VAPOUR PRESSURE INSIDE A LEAKY OPEN-BOX SOURCE

1. Box, symbols, result

A glass containing dissolved P₂O₅ sits with silicon wafers in a box whose lid leaves a narrow gap. The glass gives off phosphorus-bearing vapour, treated here as one molecular species. The wafers take some of it up, and some escapes through the gap.

Conventions:
- p is the partial pressure of the dopant vapour in the box, not the total gas pressure.
- p_sat is the partial pressure at which the glass neither gains nor loses vapour. Glass temperature and surface composition are held fixed, so p_sat is constant.
- Flows are counted in molecules per second. A conductance G is a flow divided by the pressure difference that drives it, in molecules/(s Pa).
- G_s belongs to the source, G_w to all wafers together, G_l to the leak. All three are positive constants.
- Σ = G_s + G_w + G_l.

Flow laws:
  source to gas (net):  G_s (p_sat − p)
  gas to wafers:        G_w p
  gas to exterior:      G_l p

The second law sets the back-pressure of the wafers to zero. The third sets the dopant pressure outside to zero.

Result:
  p = p_sat G_s / (G_s + G_w + G_l)   (1)
  d ln p / d ln G_l = −G_l / Σ   (2)

By (2), the relative change of p is small compared with the small relative change of G_l that causes it if and only if G_l ≪ G_s + G_w. To make "small" definite, set f = G_l/Σ and ask for f ≤ ε, with 0 < ε < 1. Multiply by Σ and collect G_l:
  G_l (1 − ε) ≤ ε (G_s + G_w)
  G_l ≤ [ε/(1 − ε)] (G_s + G_w)   (3)
Each step can be reversed, so (3) is both necessary and sufficient.

2. How the lid gap enters G_l

Model the gap as a slot of height h, width w along the lid edge and length ℓ from inside to outside. Premises: the dopant is dilute in a carrier gas, the carrier does not flow through the slot, the temperature T is uniform, the diffusion coefficient D is constant, and the vapour is ideal. The slot walls neither absorb nor emit.

The number density is n = p/(k_B T). In steady diffusion the same flow J crosses every section of area wh:
  J = −D w h dn/dz
Hence n falls linearly from p/(k_B T) at z = 0 to zero at z = ℓ, and
  J = D w h p / (ℓ k_B T)
  G_l = D w h / (ℓ k_B T)   (4)

G_l is proportional to h. Therefore d ln p/d ln h = d ln p/d ln G_l, and (2) is directly the sensitivity to the lid gap.

3. Route A: balance of net flows

Step 1. In the steady state the number of dopant molecules in the gas is constant. What the source delivers equals what the two sinks remove:
  G_s (p_sat − p) = G_w p + G_l p

Step 2. Collect the terms in p:
  G_s p_sat = (G_s + G_w + G_l) p

Step 3. Divide by Σ. This is (1).

Step 4. The solution is unique, because the balance is linear in p with the nonzero coefficient Σ. It lies between 0 and p_sat, because 0 < G_s/Σ < 1.

Step 5. Take the logarithm of (1):
  ln p = ln p_sat + ln G_s − ln Σ
G_l appears in Σ alone, and dΣ/dG_l = 1. So
  d ln p/dG_l = −1/Σ
Multiplication by G_l gives (2).

Step 6. For a finite leak, compare with the closed lid, G_l = 0, where p_0 = p_sat G_s/(G_s + G_w):
  p/p_0 = (G_s + G_w)/Σ = 1 − f   (5)
The share f is thus also the relative pressure loss caused by the whole leak.

4. Route B: counting molecules by age

This route sets no flows equal. It follows single molecules from their entry into the gas and counts those still present.

Step 1: entry rate. Split the net source flow into two one-way streams:
  G_s (p_sat − p) = G_s p_sat − G_s p
The first stream, E = G_s p_sat, is emission into the mixed gas and does not depend on p. The second is recapture by the glass. A molecule that is recaptured and later emitted again counts as a new entry with age zero.

Step 2: removal rate per molecule. Let the box have volume V and hold N dopant molecules of an ideal gas, so p = N k_B T/V. Recapture removes G_s p = (G_s k_B T/V) N molecules per second. In a well-mixed gas all molecules have the same chance, so each one is recaptured with probability per unit time
  k_s = G_s k_B T/V
In the same way
  k_w = G_w k_B T/V,  k_l = G_l k_B T/V
The three fates exclude each other, so the total removal probability per unit time is
  k = k_s + k_w + k_l = Σ k_B T/V

Step 3: survival. Let S(a) be the probability that a molecule is still in the gas at age a. Then
  S(a + da) = S(a)(1 − k da),  S(0) = 1
  S(a) = exp(−k a)

Step 4: census. Molecules with ages between a and a + da entered during an interval da, in number E da. The expected number still present is E exp(−k a) da. With emission running since the distant past,
  N = E ∫₀^∞ exp(−k a) da = E/k

Step 5: pressure.
  p = N k_B T/V = G_s p_sat (k_B T/V) / (Σ k_B T/V) = p_sat G_s/Σ
This is (1). V and T have cancelled.

Step 6: sensitivity. The entry rate E does not contain G_l, so p varies as the mean residence time 1/k. A relative change d ln G_l changes k by k_l d ln G_l, and hence ln(1/k) by −(k_l/k) d ln G_l. Since k_l/k = G_l/Σ, this is (2).

Step 7: meaning of f. The probability that a molecule ends its stay by leaking out is
  ∫₀^∞ k_l exp(−k a) da = k_l/k = f
The sensitivity to the gap equals, apart from its sign, the chance that an emitted molecule leaves through the gap.

Step 8: start-up. If the box is free of dopant at t = 0 and emission starts then, no molecule is older than t. The census stops at a = t:
  p(t) = (p_sat G_s/Σ) [1 − exp(−k t)]   (6)
The steady value is approached with the time constant 1/k = V/(Σ k_B T).

5. What each route assumes

Both routes:
- One dopant vapour species, neither formed nor consumed in the gas.
- One pressure p that acts on source, wafers and gap alike.
- Constant p_sat and constant conductances.
- Zero back-pressure at the wafers and outside the box.

Route A in addition:
- The dopant content of the gas has become constant. This is put in, not derived.

Route A does not use the box volume, an equation of state or the fate of single molecules. It needs the net source flow, not its division into emission and recapture. If the wafer uptake were a nonlinear function U(p), Step 1 would still hold as G_s(p_sat − p) = U(p) + G_l p, but its solution would in general differ from (1).

Route B in addition:
- An ideal gas at uniform T in a fixed volume V.
- Emission independent of p, and recapture proportional to p.
- Independent molecules in a well-mixed gas, so that the removal probability does not depend on age.
- Immediate removal: a molecule counted as leaked or captured spends no further time in the gas census.
- Emission that has run for a time much longer than 1/k.

Route B does not assume a constant gas content. That follows from constant emission and exponential survival. In return for its stronger premises it gives the start-up law (6) and the leak probability f.

6. Reading the result

Insensitive to the gap does not mean saturated. From (1),
  1 − p/p_sat = (G_w + G_l)/Σ
so p is close to p_sat if and only if G_w + G_l ≪ G_s. A box with G_l ≪ G_s but G_w ≫ G_s meets (3) for small ε, yet its pressure is far below p_sat.

The other sensitivities follow from (1) in the same way:
  d ln p/d ln G_w = −G_w/Σ
  d ln p/d ln G_s = (G_w + G_l)/Σ
Together with (2) they add up to zero: multiplying all three conductances by one factor leaves p unchanged.

Insensitivity here refers to relative changes. The absolute slope dp/d ln G_l = −p f also tends to zero for G_l → ∞, but there p itself tends to zero while f tends to 1.

7. A model box

Volumes cleared per second, C = G k_B T, are convenient: at uniform T they can replace the conductances in every ratio above. By (4), C_l = D w h/ℓ.

Given: T = 1250 K, V = 500 cm³, w = 40 cm, ℓ = 10 mm.
Assumed: p_sat = 2 Pa, C_s = 40 cm³/s, C_w = 20 cm³/s, D = 2 cm²/s.
The results belong to this model box.

With the lid closed, p_0 = 1.33 Pa. For three gaps:

h = 0.1 mm
  C_l = 0.800 cm³/s, f = 0.0132, p = 1.32 Pa
h = 1 mm
  C_l = 8 cm³/s, f = 0.118, p = 1.18 Pa
h = 3 mm
  C_l = 24 cm³/s, f = 0.286, p = 0.952 Pa

Doubling the gap replaces Σ by Σ + G_l, so the pressure falls by the fraction
  1 − Σ/(Σ + G_l) = f/(1 + f)
For the three gaps this is 1.30 %, 10.5 % and 22.2 %. At the widest gap the leak takes more vapour than the wafers do.

Flows at the narrowest gap, by Route A:
  net delivery by the source: 1.59 × 10¹⁵ per second
  uptake by the wafers: 1.52 × 10¹⁵ per second
  leak: 6.10 × 10¹³ per second
The last two add up to the first.

The same box by Route B:
  emission: E = 4.64 × 10¹⁵ per second
  mean residence time: 1/k = 8.22 s
  molecules in the gas: N = E/k = 3.81 × 10¹⁶
N k_B T/V returns p = 1.32 Pa.

Gap tolerance. Let the leak lower the pressure by at most 2 % of p_0. By (5) this means f ≤ ε with ε equal to that fraction, and (3) with (4) gives
  h ≤ [ε/(1 − ε)] (C_s + C_w) ℓ/(D w) = 0.153 mm
Of the three gaps, the narrowest alone meets this limit.

Step 6 of Route A, the comparison with the closed lid, is plotted here for the model box as p against h, with p_sat = 2 Pa, C_s = 40 cm³/s, C_w = 20 cm³/s, D = 2 cm²/s, w = 40 cm and ℓ = 10 mm held fixed. For narrow gaps the pressure stays close to p_0, and at the marked tolerance it lies 2 % below. Beyond that mark the curve bends down, and the pressure depends clearly on the gap.

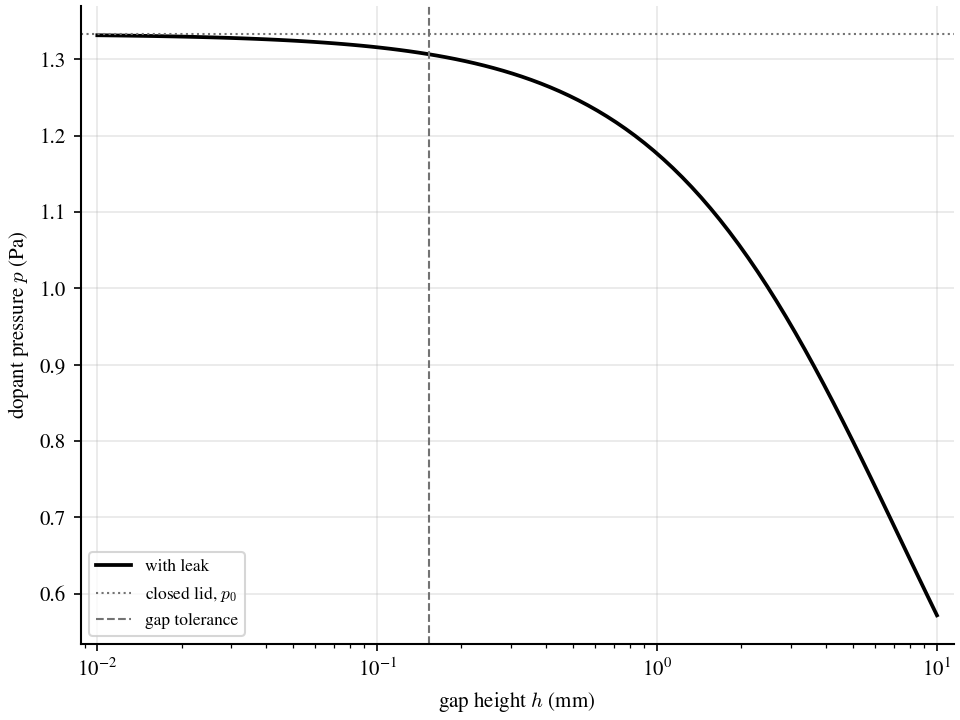

8. Problems with answers

Problem 1. The wafers have a constant back-pressure p_w, so their uptake is G_w (p − p_w). Find p and its sensitivity to the gap.
Answer. The balance G_s(p_sat − p) = G_w(p − p_w) + G_l p gives
  p = (G_s p_sat + G_w p_w)/Σ
The numerator is free of G_l, so (2) is unchanged.

Problem 2. The exterior holds dopant vapour at constant pressure p_e, while the wafers have zero back-pressure. Find dp/d ln G_l.
Answer. The balance gives p = (G_s p_sat + G_l p_e)/Σ. Differentiation gives
  dp/d ln G_l = G_l (p_e − p)/Σ
For p_e = p the gap has no effect, whatever the size of G_l. The condition G_l ≪ G_s + G_w is therefore tied to the dopant-free exterior.

Problem 3. The gap of the model box is 1 mm. By what factor must the source area grow to meet the 2 % tolerance, if G_s is proportional to that area and all else is fixed?
Answer. Solving (3) for the source gives C_s ≥ C_l (1 − ε)/ε − C_w. The least value is 372 cm³/s, an area larger by the factor 9.30. The pressure then rises from 1.18 Pa to 1.86 Pa, so the larger source also changes the doping condition.